Sellmeier and Cauchy formulas and the zero-dispersion wavelength

Student: How can absorption at wavelengths I never use fix the refractive index at the wavelength I do use?

Lecturer: Through causality. Here are the premises. The glass is isotropic, non-magnetic, passive and linear, with a local response. Its polarization is P(t) = ε₀ ∫₀^∞ r(τ) E(t − τ) dτ, where r is real and square-integrable. Fields vary as exp(−iωt), so ε(ω) − 1 = ∫₀^∞ r(τ) exp(iωτ) dτ, and I write ε = ε₁ + iε₂. Because r vanishes for negative τ, Titchmarsh's theorem applies:

ε₁(ω) − 1 = (1/π) P∫ ε₂(s)/(s − ω) ds, with s running from −∞ to ∞.

Student: Negative frequencies carry no new information, do they?

Lecturer: No. Since r is real, ε₂(−s) = −ε₂(s). Folding the negative half onto the positive half gives

1/(s − ω) + 1/(s + ω) = 2s/(s² − ω²),

and therefore the Kramers-Kronig relation

ε₁(ω) − 1 = (2/π) P∫₀^∞ s ε₂(s)/(s² − ω²) ds.

Student: That is still an integral over the whole spectrum. Where do separate terms come from?

Lecturer: From two more premises. First, ω lies in a transparency window, an interval where ε₂ = 0. The integrand then has no singularity at s = ω, and the principal value is an ordinary integral. Second, the absorption sits in separate bands outside the window. Give band j the strength

B_j = (2/π) ∫_band j ε₂(s)/s ds.

Passivity means ε₂(s) ≥ 0 for s > 0, so B_j > 0 for a band that absorbs. Its contribution to ε₁ − 1 is

(2/π) ∫_band j [ε₂(s)/s] · [s²/(s² − ω²)] ds.

Now shrink the band to a line at ω_j, keeping B_j fixed. The second bracket is continuous across the band, because ω lies outside it, so it tends to its value at ω_j. The contribution becomes B_j ω_j²/(ω_j² − ω²).

Student: And the wavelength form?

Lecturer: Let L be the vacuum wavelength, L = 2πc₀/ω, with c₀ the speed of light in vacuum, and let L_j = 2πc₀/ω_j. Then

ω_j²/(ω_j² − ω²) = (1/L_j²)/(1/L_j² − 1/L²) = L²/(L² − L_j²).

In the window ε is real. Where it is also positive, n² = ε₁, and we have the Sellmeier formula:

n² − 1 = Σ_j B_j L²/(L² − L_j²).

Student: Does that already say how n changes with wavelength?

Lecturer: Differentiate it:

2n dn/dL = −2L Σ_j B_j L_j²/(L² − L_j²)².

Every term in the sum is positive, so dn/dL < 0. That is normal dispersion in the sense of a falling index, and it holds wherever the formula gives a real n in the window.

Student: Then I object to the title. If dn/dL is never zero there, what is a zero-dispersion wavelength?

Lecturer: The word covers two quantities. For a pulse, what counts is how the delay depends on wavelength. A narrow-band envelope travels at the group velocity dω/dk, with k = nω/c₀. Its delay per unit length is N/c₀, where

N = d(ωn)/dω = n + ω dn/dω = n − L dn/dL.

The last step uses ω dL/dω = −L. Now differentiate N:

dN/dL = dn/dL − dn/dL − L d²n/dL² = −L d²n/dL².

The first derivatives cancel. The delay is stationary in wavelength where d²n/dL² = 0, even though n itself is still falling. The zero in the title is that of dN/dL, the slope of N with wavelength.

Student: So I need the second derivative of a square root of a sum of fractions.

Lecturer: We can expand first. Take one ultraviolet line at L₁ and one infrared line at L₂, with L₁ < L < L₂. Define p = L₁²/L² and q = L²/L₂², both below 1. Geometric series give

L²/(L² − L₁²) = 1/(1 − p) = 1 + p + p² + …
L²/(L² − L₂²) = −q/(1 − q) = −q − q² − …

Now take p and q to be small, and keep first order in both:

n² = 1 + B₁ + B₁p − B₂q.

With a = √(1 + B₁), the square root to the same order is

n = a + (B₁p − B₂q)/(2a).

Putting back p and q,

n = a + b/L² − cL², with b = B₁L₁²/(2a) and c = B₂/(2aL₂²).

Student: You are about to differentiate a truncated series twice. Couldn't a dropped term grow in the process?

Lecturer: Each dropped term is a constant times pⁱqʲ with i + j ≥ 2, and that is a power of L. Two derivatives return the same product times a number divided by L². It therefore stays at second order or higher, while the terms we kept stay at first order.

Student: Could I drop the infrared line as well? Then n = a + b/L², which is Cauchy's two-term formula.

Lecturer: Try it. You get d²n/dL² = 6b/L⁴, which is positive at every finite L. With that formula there is no zero to find. Keeping the infrared term gives

d²n/dL² = 6b/L⁴ − 2c.

This decreases steadily with L and has one positive root, L₀⁴ = 3b/c:

L₀ = (3b/c)^(1/4) = (3B₁/B₂)^(1/4) √(L₁L₂).

The factor a has cancelled. Up to the strength factor, L₀ is the geometric mean of the two resonance wavelengths.

Student: I would trust that more if it came out a second way.

Lecturer: Build N from the three-term index:

N = n − L dn/dL = a + 3b/L² + cL².

The two variable terms have the constant product 3bc, so their sum is smallest when they are equal. That requires 3b/L² = cL², which is L⁴ = 3b/c again. So L₀ is where the group index is smallest, and light at L₀ arrives before its neighbours on either side.

Student: And the index is still falling there?

Lecturer: Yes. Substitute c = 3b/L₀⁴ into the first derivative:

dn/dL = −2b/L₀³ − 2cL₀ = −8b/L₀³.

Below L₀ the second derivative is positive, so the delay falls with wavelength. Above L₀ it is negative, so the delay rises.

Student: Let's have numbers for fused silica, with the zero near 1270 nm.

Lecturer: I will use a two-line model glass to stand for it. Its parameters are assumed, and chosen to put the zero near that wavelength: B₁ = 1.1, L₁ = 90 nm, B₂ = 0.9 and L₂ = 9800 nm. Then

a = 1.449
b = 3070 nm²
c = 3.23 × 10⁻⁹ nm⁻²
L₀ = (3b/c)^(1/4) = 1300 nm.

Student: That isn't quite 1270 nm. Is the formula off, or the parameters?

Lecturer: Check with the same parameters and no expansion. Setting the second derivative of the full two-line Sellmeier index to zero numerically gives 1269 nm. The three-term result is higher by 2.4 percent, and that difference comes from the truncation alone. At L₀ the expansion parameters are p = 0.0048 and q = 0.018.

The wavelength L is varied in the plot of the slope dN/dL, with B₁, L₁, B₂ and L₂ held at the assumed values, for the full two-line index and for the three-term index. Both curves rise through zero, so the delay first falls and then rises with wavelength. The full curve crosses at 1269 nm and the three-term curve at 1300 nm.

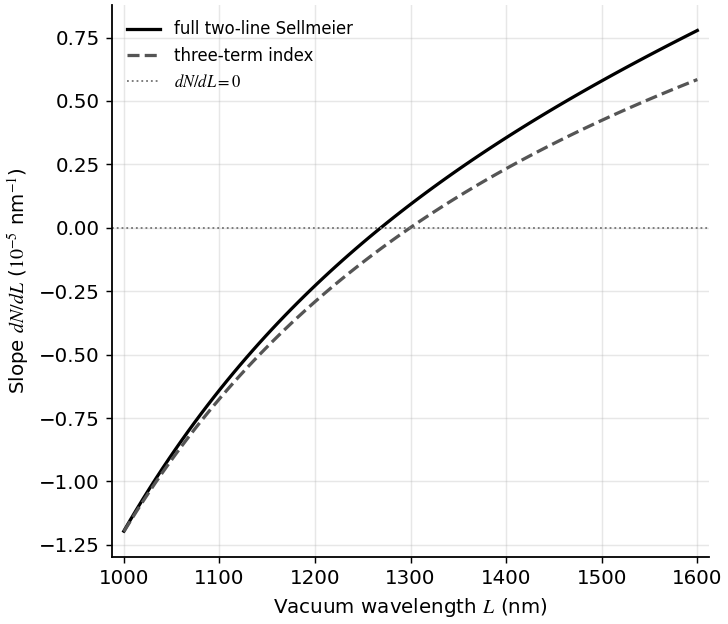

Student: So the zero near 1270 nm is not a prediction for silica.

Lecturer: Correct. The parameters were chosen to place it there, so these values belong to the model. What the derivation supplies is the link: given the strengths and positions of the two lines, with p and q small, the delay is stationary at L₀ = (3b/c)^(1/4). In this model the index there still falls with slope dn/dL = −1.12 × 10⁻⁵ nm⁻¹.